Amplitude of the slowest cosine mode launched by a source potential step

A semiconductor body of thickness t_s lies between two insulators, each of thickness t_i, with a gate on the outside of each. Take x along the channel from the source end at x = 0, and y across the stack from mid-body. The structure is uniform in the third direction, and the drain is taken to x → ∞.

Let φ(x,y) be the actual potential minus the potential of a long channel far from both ends. The two potentials share the same fixed charge and the same gate voltages, and mobile charge is left out. Hence φ obeys Laplace's equation in each layer, vanishes on both gates and tends to zero as x → ∞. At each interface φ and ε ∂φ/∂y are continuous, where ε is ε_s in the body and ε_i in the insulators.

At the source end φ(0,y) = f(y) is prescribed:

f = S for |y| ≤ t_s/2
f = S u/t_i in each insulator, where u = t_s/2 + t_i − |y| is the distance from the nearer gate.

The goal is the number A in the slowest-decaying part of the body potential, A cos(y/λ) exp(−x/λ). This convention makes A the mid-body amplitude of that mode at x = 0.

THE MODE AND ITS LENGTH

Predict: which function of u continues cos(y/λ) into an insulator, if it must vanish at the gate?

It is a sine of u/λ, scaled to match at the interface. With a = t_s/(2λ) and b = t_i/λ,

ψ = cos(y/λ) in the body
ψ = cos a · sin(u/λ)/sin b in each insulator. (1)

Since u falls as y rises on the upper side, continuity of ε ∂ψ/∂y at y = t_s/2 requires

ε_s sin a = ε_i cos a cot b, or ε_s tan a tan b = ε_i. (2)

To find the slowest mode, define, with k = 1/λ,

G(k) = ε_i cos(k t_s/2) cos(k t_i) − ε_s sin(k t_s/2) sin(k t_i). (3)

G(0) = ε_i is positive. When k grows until the first of the two angles reaches π/2, the cosine product vanishes and G is negative. So G has a zero with both a and b between 0 and π/2. It is the sole zero in that range, because tan a tan b increases with k there. This zero fixes λ, and it guarantees that cos a and sin b are positive.

The result to be derived is

A = (2λ² ε_i S cos a/t_i)/N, (4)

N = ε_s [t_s + λ sin 2a]/2 + ε_i (cos a/sin b)² [t_i − (λ/2) sin 2b]. (5)

FIRST DERIVATION: PROJECTION ON THE MODE

Step 1. Find the right inner product.

Predict: two modes of a layered stack are to be orthogonal. Is the plain integral of their product enough, or does the permittivity enter?

Every mode obeys (ε ψ_n′)′ + ε ψ_n/λ_n² = 0 across the whole stack, with primes for d/dy. Multiply this equation by ψ_m, subtract the same equation with m and n exchanged, and integrate from gate to gate. The derivative terms reduce to boundary terms, which vanish because the modes are zero on the gates. What is left is

(1/λ_n² − 1/λ_m²) ∫ ε ψ_m ψ_n dy = 0.

Modes with different λ are therefore orthogonal with weight ε.

Step 2. Expand the source profile.

By the Sturm–Liouville theorem the modes form a complete set, so φ = Σ A_n ψ_n(y) exp(−x/λ_n). Odd modes drop out because f is even. Setting x = 0, multiplying by ε ψ and integrating isolates the slowest mode:

A = ∫ ε f ψ dy / ∫ ε ψ² dy. (6)

Step 3. Work out the numerator.

The body contributes

ε_s S ∫ cos(y/λ) dy = 2 ε_s S λ sin a.

The two insulators together contribute

[2 ε_i S cos a/(t_i sin b)] ∫ u sin(u/λ) du, with u from 0 to t_i.

Integration by parts gives λ² sin b − λ t_i cos b for the integral, so this contribution is

2 λ² ε_i S cos a/t_i − 2 ε_i S λ cos a cot b.

Predict: the body term contains ε_s sin a, and the last term contains ε_i cos a cot b. What does condition (2) do to their sum?

They cancel. The numerator is

∫ ε f ψ dy = 2 λ² ε_i S cos a/t_i. (7)

Step 4. Work out the denominator.

In the body,

ε_s ∫ cos²(y/λ) dy = ε_s [t_s + λ sin 2a]/2.

In the two insulators,

2 ε_i (cos a/sin b)² ∫ sin²(u/λ) du = ε_i (cos a/sin b)² [t_i − (λ/2) sin 2b].

Their sum is N in (5). Dividing (7) by N gives (4), which completes the first derivation.

SECOND DERIVATION: SINE TRANSFORM AND A POLE

This route solves the two-dimensional problem without an expansion in modes. The decay length then appears as the position of a pole.

Step 1. Transform along the channel.

Define Φ(q,y) = ∫ φ(x,y) sin(qx) dx, with x from 0 to ∞. Two integrations by parts turn ∂²φ/∂x² into q f − q² Φ. Laplace's equation becomes, in each layer,

∂²Φ/∂y² − q² Φ + q f = 0. (8)

Predict: f is constant or linear in each layer, so its second derivative is zero there. Which simple multiple of f solves (8)?

It is f/q. Add to it a homogeneous solution that is even in y, continuous and zero on the gates. With α = q t_s/2 and β = q t_i,

Φ = S/q + C cosh(qy) in the body
Φ = S u/(q t_i) + C cosh α · sinh(qu)/sinh β in the insulators.

Step 2. Find C from the interface.

Continuity of ε ∂Φ/∂y at y = t_s/2 reads

ε_s C q sinh α = −ε_i S/(q t_i) − ε_i C q cosh α coth β.

Solving for C and multiplying numerator and denominator by sinh β,

C = −(ε_i S/t_i) sinh β/(q² D), (9)

D = ε_s sinh α sinh β + ε_i cosh α cosh β.

Near q = 0, D tends to ε_i and C behaves as −S/q. This removes the pole of S/q, so Φ in the body is regular at q = 0.

Step 3. Locate the poles.

A zero of D means that a nonzero function w obeys (ε w′)′ = q² ε w and vanishes on the gates. Multiplying by the complex conjugate of w and integrating gives

∫ ε |w′|² dy = −q² ∫ ε |w|² dy.

So q² is real and negative, and every zero of D has the form q = ik with real k. There D equals G(k) from (3). The zero nearest the real axis in the upper half-plane is q = i/λ.

Step 4. Invert the transform.

In the body Φ is odd in q, so the inverse sine transform can be written over the whole real axis:

φ = (2/π) ∫₀^∞ Φ sin(qx) dq = [1/(iπ)] ∫ Φ exp(iqx) dq.

Shift the path up to Im q = κ, with κ between 1/λ and the next zero of G. The ends of the strip contribute nothing, since Φ → 0 there. On the shifted path the S/q term integrates to zero for x > 0, because the path can be closed upward without meeting a pole. The C cosh(qy) term falls at least as 1/|q|² for |y| ≤ t_s/2, so its integral is bounded by a constant times exp(−κx). The pole crossed in the shift gives

φ = 2 Res[Φ exp(iqx)] at q = i/λ, plus a term that decays faster than exp(−x/λ).

Predict: on the imaginary axis, what does cosh(qy) become?

It becomes cos(ky), the body part of the mode. Putting q = ik in (9),

C = i ε_i S sin(k t_i)/(t_i k² G(k)).

A residue in q is i times the residue in k, which supplies a second factor i. Therefore

A = −2 λ² ε_i S sin b/(t_i G′(1/λ)), (10)

where G′ = dG/dk.

Step 5. Evaluate the derivative.

Differentiating (3),

−G′ = (t_s/2)(ε_i sin a cos b + ε_s cos a sin b) + t_i (ε_i cos a sin b + ε_s sin a cos b).

In the first bracket, (2) gives ε_i cos b = ε_s sin a sin b/cos a, so the bracket equals ε_s sin b/cos a. In the second, (2) gives ε_s sin a = ε_i cos a cos b/sin b, so the bracket equals ε_i cos a/sin b. Hence

−G′ = (sin b/cos a) M, with M = ε_s t_s/2 + ε_i t_i (cos a/sin b)². (11)

Inserting this in (10) gives A = (2λ² ε_i S cos a/t_i)/M.

Predict: M looks shorter than N. Is the amplitude different?

Subtract them:

N − M = ε_s λ sin a cos a − ε_i λ cos² a cot b = λ cos a (ε_s sin a − ε_i cos a cot b) = 0.

The last step is condition (2). So M = N, and the second derivation gives (4) again, with a more compact denominator.

THE THIN-INSULATOR LIMIT ON SILICON

Hold t_s, ε_s and ε_i fixed and let t_i → 0. Write ρ = ε_s/ε_i. With t_s = 2aλ, t_i = bλ and the compact denominator M,

A/S = 2 cos a/{b [ρa + b (cos a/sin b)²]}. (12)

Since a < π/2, the ratio b = 2a t_i/t_s tends to zero. Condition (2) then drives tan a to infinity, so a → π/2 and λ → t_s/π.

Predict: cos a tends to zero. Does the amplitude vanish with it?

No, because b in the denominator vanishes at the same rate. Condition (2) gives a = π/2 − arctan(ρ tan b), and for small b

cos a = ρb [1 + (1/3 − ρ²/2) b²] + O(b⁵)
cos a/sin b = ρ + O(b²).

The square bracket in (12) becomes ρ(π/2 − ρb) + ρ²b + O(b³) = πρ/2 + O(b³). Its linear terms cancel, which leaves

A/S = (4/π)[1 + (1/3 − ρ²/2) b²] + O(b³). (13)

Thus A → 4S/π, and the first correction is quadratic in b.

There is a direct check on the limit. With vanishing insulators the body surfaces sit at φ = 0, and the mode is cos(πy/t_s). The Fourier coefficient of a flat step S on this cosine is (2/t_s) ∫ S cos(πy/t_s) dy = 4S/π.

For numbers, take a silicon body with t_s = 8 nm and a step S = 0.4 V. The static dielectric constant of silicon is 11.7 (compiled value at 300 K, Ioffe Institute). The insulator is a model layer with an assumed dielectric constant of 4. The sequence of thicknesses traces the mathematical limit of this continuum model:

t_i = 1 nm: λ = 4.197 nm, A = 0.4605 V, A/S = 1.1513
t_i = 0.3 nm: λ = 3.092 nm, A = 0.4953 V, A/S = 1.2382
t_i = 0.1 nm: λ = 2.732 nm, A = 0.5069 V, A/S = 1.2671
t_i = 0.03 nm: λ = 2.602 nm, A = 0.5090 V, A/S = 1.2726
limit t_i → 0: λ = 2.546 nm, A = 0.5093 V, A/S = 1.2732

Predict: from which side does A/S approach 4/π here?

With ρ = 2.925 the coefficient 1/3 − ρ²/2 is negative, so the approach is from below, as the list shows. At the thinnest layer the relative shortfall 1 − πA/(4S) is 5.09 × 10⁻⁴, while the quadratic term of (13) predicts 5.24 × 10⁻⁴.

A/S is plotted against t_i for t_s = 8 nm, ε_s = 11.7 and ε_i = 4, once from (4) and once from (13) cut off after the quadratic term, with b taken from (2) in both. The two curves meet at 4/π as the insulators vanish, and both approach it from below. Towards thicker insulators the quadratic form drops increasingly below the full result.

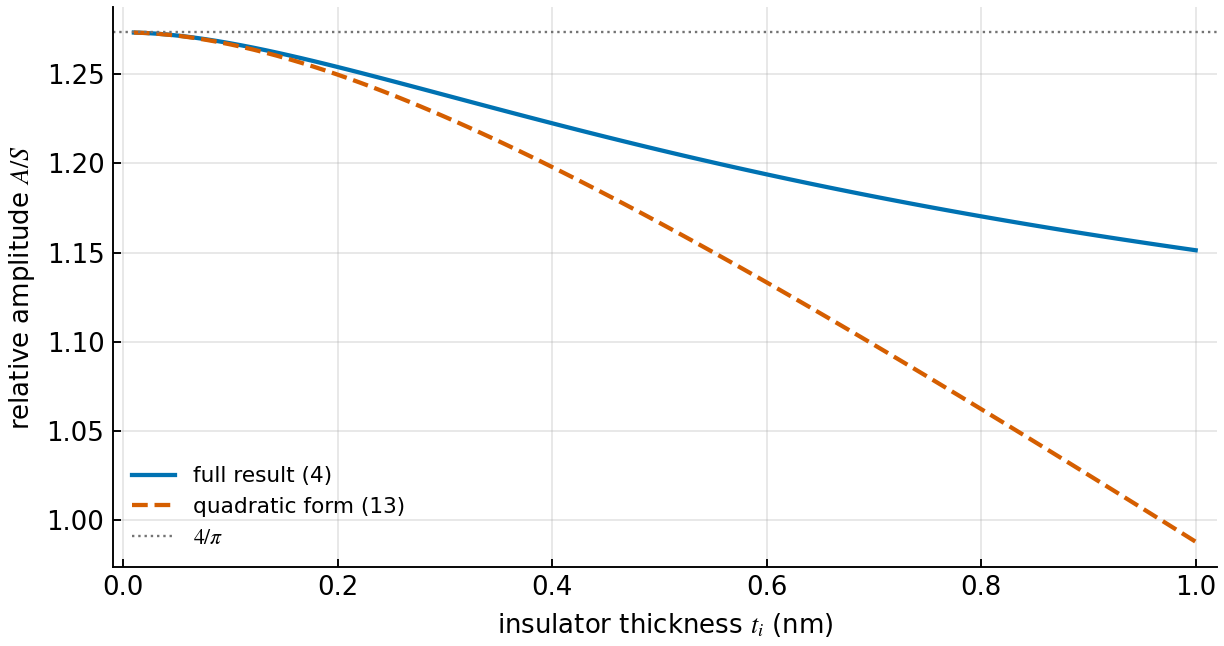

WHAT EACH ROUTE ASSUMES

Both routes assume:
• Laplace's equation for φ, with a constant permittivity in each layer
• planar layers and two gates on which φ = 0
• a drain at infinity, so that φ decays along x
• the prescribed source profile f, including its linear fall through the insulators.

The projection route assumes in addition that the modes are complete. It derives their orthogonality from the interface and gate conditions. Formula (6) accepts any even, square-integrable source profile; the linear fall enters when the numerator is integrated.

The transform route assumes neither completeness nor orthogonality. It assumes that the sine transform of φ exists and can be inverted, and it uses the piecewise linear form of f from the start, because f/q solves (8) under that condition. It obtains the amplitude from the slope of G at its first zero, where the projection route uses overlap integrals.